MARGIN COMMENTS: SWELLING STRAIN, CURL AND STRESS OF A FOIL BETWEEN DRY NITROGEN AND HUMID AIR

1. Beside "a foil separates two gases"

The system is a model foil of the polyimide kind, with thickness L = 50 µm. The coordinate z runs from −L/2 at the dry nitrogen to +L/2 at the humid air. C(z) is the mass of water per volume of foil. B is the linear swelling coefficient: a small, unconstrained piece with water content C has the in-plane strain BC, measured from the dry, flat state. A positive stress is a tension. A positive curvature κ means that the strain grows toward the humid side, which then becomes the convex side.

The premises are these. Stiffness and swelling are linear, isotropic in the plane and uniform through the thickness. The temperature is constant, and the gas pressures are equal. The rim seal blocks water but transmits no force or moment. Each face is in equilibrium with its gas, so C = 0 at the nitrogen side and C = Cs at the humid side, with an assumed Cs = 30 kg/m³. The diffusion coefficient D is constant. The statements about stress hold away from the rim, by Saint-Venant's principle.

A made-up reading completes the data: in the steady state the mid-plane strain is ε₀ = 0.036 %. The task is to find B and, from it, the curvature.

2. Beside "hence B = ε₀/Cs" — THIS ATTEMPT IS WRONG

Wrong attempt, line 1: In the steady state the diffusion equation reduces to C″ = 0. With the two face values this gives C(z) = Cs(1/2 + z/L).

Wrong attempt, line 2: The humid air sets the water content Cs, and the foil responds with the strain ε₀. Hence B = ε₀/Cs = 1.20 × 10⁻⁵ m³/kg.

Wrong attempt, line 3: The curvature is κ = (12B/L³) ∫ C z dz, taken from −L/2 to L/2. For the linear profile the integral is CsL²/12, so κ = BCs/L = 7.20 m⁻¹.

Wrong answer: B = 1.20 × 10⁻⁵ m³/kg and κ = 7.20 m⁻¹.

3. Beside the wrong answer: the symptom

Put the attempt's own numbers back into the stress. The elastic strain is the total strain minus the swelling strain:

ε₀ + κz − BC(z)
= ε₀ + ε₀z/L − ε₀(1/2 + z/L)
= ε₀/2.

This is the same at every depth. Multiplied by the biaxial modulus E/(1 − ν), with assumed values E = 3 GPa and ν = 0.35, it is a uniform tension of 0.831 MPa. Summed over the thickness, the tension amounts to a force of 41.5 N per metre of width. The rim seal transmits no force, so nothing can balance it. The answer contradicts the premise that the foil is free.

4. Beside line 2: the faulty line

Line 1 is sound, and line 3 is a sound formula fed with a bad B. The fault is in line 2. It pairs a strain that belongs to the whole thickness with a concentration that belongs to one face. The mid-plane strain of a free foil is set by a balance of forces over all depths, and that balance contains the average of C. The next four comments derive this.

5. Beside "the strain is linear in z"

This linearity need not be postulated. Far from the rim, every strain component depends on z alone. The compatibility condition of linear elasticity reads

∂²εxx/∂z² + ∂²εzz/∂x² = 2 ∂²εxz/∂x∂z.

The terms with a derivative along x vanish, which leaves ∂²εxx/∂z² = 0. The same holds for εyy. In-plane isotropy makes the two equal, so

ε(z) = ε₀ + κz.

The swelling strain BC(z) may have any shape, but the total strain must be a straight line. The elastic strain makes up the difference.

The condition rests on linear strain–displacement relations, which require small deflections. For a coupon of width w = 1 mm, the sag of the centre relative to the rim is κw²/8. With the mended curvature of comment 9 it is 1.80 µm, less than a tenth of the thickness.

6. Beside "the modulus is E/(1 − ν)"

The faces carry no normal load, so σzz = 0. In the plane σxx = σyy = σ. Hooke's law then gives the elastic strain along x as (σ − νσ)/E. Solving for the stress,

σ(z) = [E/(1 − ν)] · [ε₀ + κz − BC(z)].

The factor 1 − ν enters because the stress along y contracts the foil along x. It multiplies the stress at every depth alike, so it cancels from both balance conditions below. Neither ε₀ nor κ depends on E or ν.

7. Beside "force balance gives the mean"

No force acts through the rim, so ∫ σ dz = 0. The term κz is odd and integrates to zero. What remains is

ε₀L − B ∫ C dz = 0.

With Cavg = (1/L) ∫ C dz, this gives

ε₀ = B Cavg.

This is the relation that line 2 should have used. The surface value Cs may replace Cavg if, and only if, the two are equal.

8. Beside "moment balance gives the curvature"

No moment acts through the rim, so ∫ σ z dz = 0. Now the term ε₀z is odd and drops out. Since ∫ z² dz = L³/12,

κL³/12 − B ∫ C z dz = 0,

κ = (12B/L³) ∫ C z dz.

A constant added to C changes ε₀ but leaves κ as it was, because ∫ z dz = 0. The curvature therefore responds to the asymmetry of the profile and the mid-plane strain to its mean.

The two conditions also have a geometrical reading. They are the normal equations for the least-squares straight line through BC(z). The stress is the modulus times the gap between that line and the swelling strain. A profile that is itself a straight line leaves no gap, and so no stress.

9. Beside the corrected result

For C(z) = Cs(1/2 + z/L), the average is Cs/2. The reading therefore gives

B = ε₀/Cavg = 2ε₀/Cs = 2.40 × 10⁻⁵ m³/kg.

The curvature follows as

κ = BCs/L = 2ε₀/L = 14.4 m⁻¹,

which is a radius of 69.4 mm, with the humid face convex.

Repeat the test that exposed the wrong answer:

ε₀ + κz − BC(z)
= BCs/2 + BCsz/L − BCs(1/2 + z/L)
= 0.

The stress vanishes at every depth, and with it the unbalanced force. The strain at the dry face is ε₀ − κL/2 = 0, as it must be for a stress-free layer without water.

The surface concentration does have a rightful place here. If the curvature is measured in place of the strain, the linear profile gives B = κL/Cs. The difference between the two face concentrations drives the curl, and with one dry face that difference is Cs.

10. Beside "how large is the error?"

The wrong coefficient stands to the right one as

B(wrong)/B = Cavg/Cs.

In the steady state between dry nitrogen and humid air the ratio is 1/2. The slip gives 1.20 × 10⁻⁵ in place of 2.40 × 10⁻⁵ m³/kg, and a curvature of 7.20 in place of 14.4 m⁻¹. It also invents a tension of 0.831 MPa in a foil that has none.

The error travels with B into other calculations. Let the same foil be clamped flat at its dry size, with humid air on both sides until C = Cs throughout. Then ε₀ = κ = 0 in the stress formula, and σ = −[E/(1 − ν)]BCs. The right coefficient gives −3.32 MPa; the wrong one gives −1.66 MPa. Half of the compression is missed.

If the nitrogen side is not dry but holds the foil's face at C₁, the steady average is (C₁ + Cs)/2 and the ratio becomes (1 + C₁/Cs)/2. It reaches 1 when C₁ = Cs. A calibration with equal humidity on both sides, carried to the steady state, therefore cannot reveal the slip.

11. Beside "wait for the steady state"

Before the steady state the ratio Cavg/Cs changes with time. Let the foil be dry at t = 0, when humid air is admitted to one side. Write x = 1/2 + z/L and τ = Dt/L², with an assumed D = 5.0 × 10⁻¹³ m²/s. The diffusion equation with the face values 0 and Cs has the solution

C/Cs = x + Σ [2(−1)ⁿ/(nπ)] sin(nπx) exp(−n²π²τ), n = 1, 2, 3, …

The coefficients are those of the sine series of −x, so the sum cancels x at τ = 0. Averaging over x removes the even terms:

Cavg/Cs = 1/2 − (4/π²) Σ exp(−n²π²τ)/n², n odd.

Every exponential falls with time, so the ratio climbs from 0 to 1/2. This gives a second symptom of the slip: the quotient ε₀(t)/Cs drifts upward, although B is a constant of the model. The quotient ε₀(t)/Cavg(t) stays at B.

Dividing the mid-plane strain by Cs instead of Cavg(t) gives the rising curve, plotted as a fraction of the true B against the time since humid air was admitted, for L = 50 µm and D = 5.0 × 10⁻¹³ m²/s. It levels off at 1/2, so waiting for the steady state does not remove the error. Division by Cavg(t) gives the horizontal line at 1 throughout.

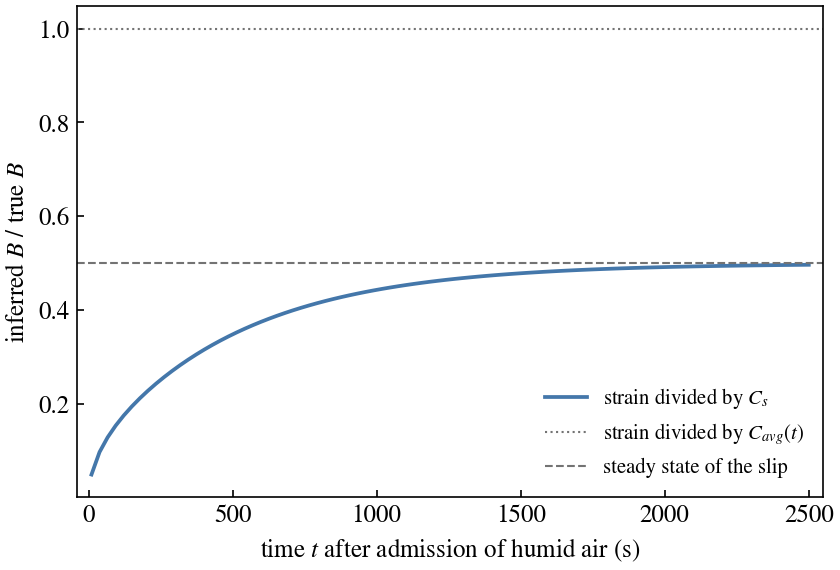

The transient profile is not a straight line, so it does cause stress. The first moment keeps the even terms:

κL/(BCs) = 1 − (24/π²) Σ exp(−n²π²τ)/n², n even.

At the humid face z = L/2 and C = Cs. Inserting ε₀ and κ in the stress formula gives

σ(humid face) = −[E/(1 − ν)] BCs S(τ),

S(τ) = (4/π²) Σ exp(−n²π²τ)/n² (n odd) + (12/π²) Σ exp(−n²π²τ)/n² (n even).

Both sums are positive, so this face is in compression at every finite time after admission. As τ → 0 each part of S tends to 1/2. The stress then tends to the clamped value of comment 10, because a thin wet skin is held at its dry size by the dry foil beneath it. As τ grows, S and the stress tend to zero.

For the model foil, with B from comment 9:

t = 250 s: B(wrong)/B = 0.252; humid-face stress −0.964 MPa
t = 500 s: B(wrong)/B = 0.349; humid-face stress −0.521 MPa
t = 1500 s: B(wrong)/B = 0.479; humid-face stress −0.0697 MPa

A strain read at the first of these times and divided by Cs would put B too low by a factor of 3.97; in the steady state the factor is 2. Divided by the average at the moment of reading, both strains return the same B.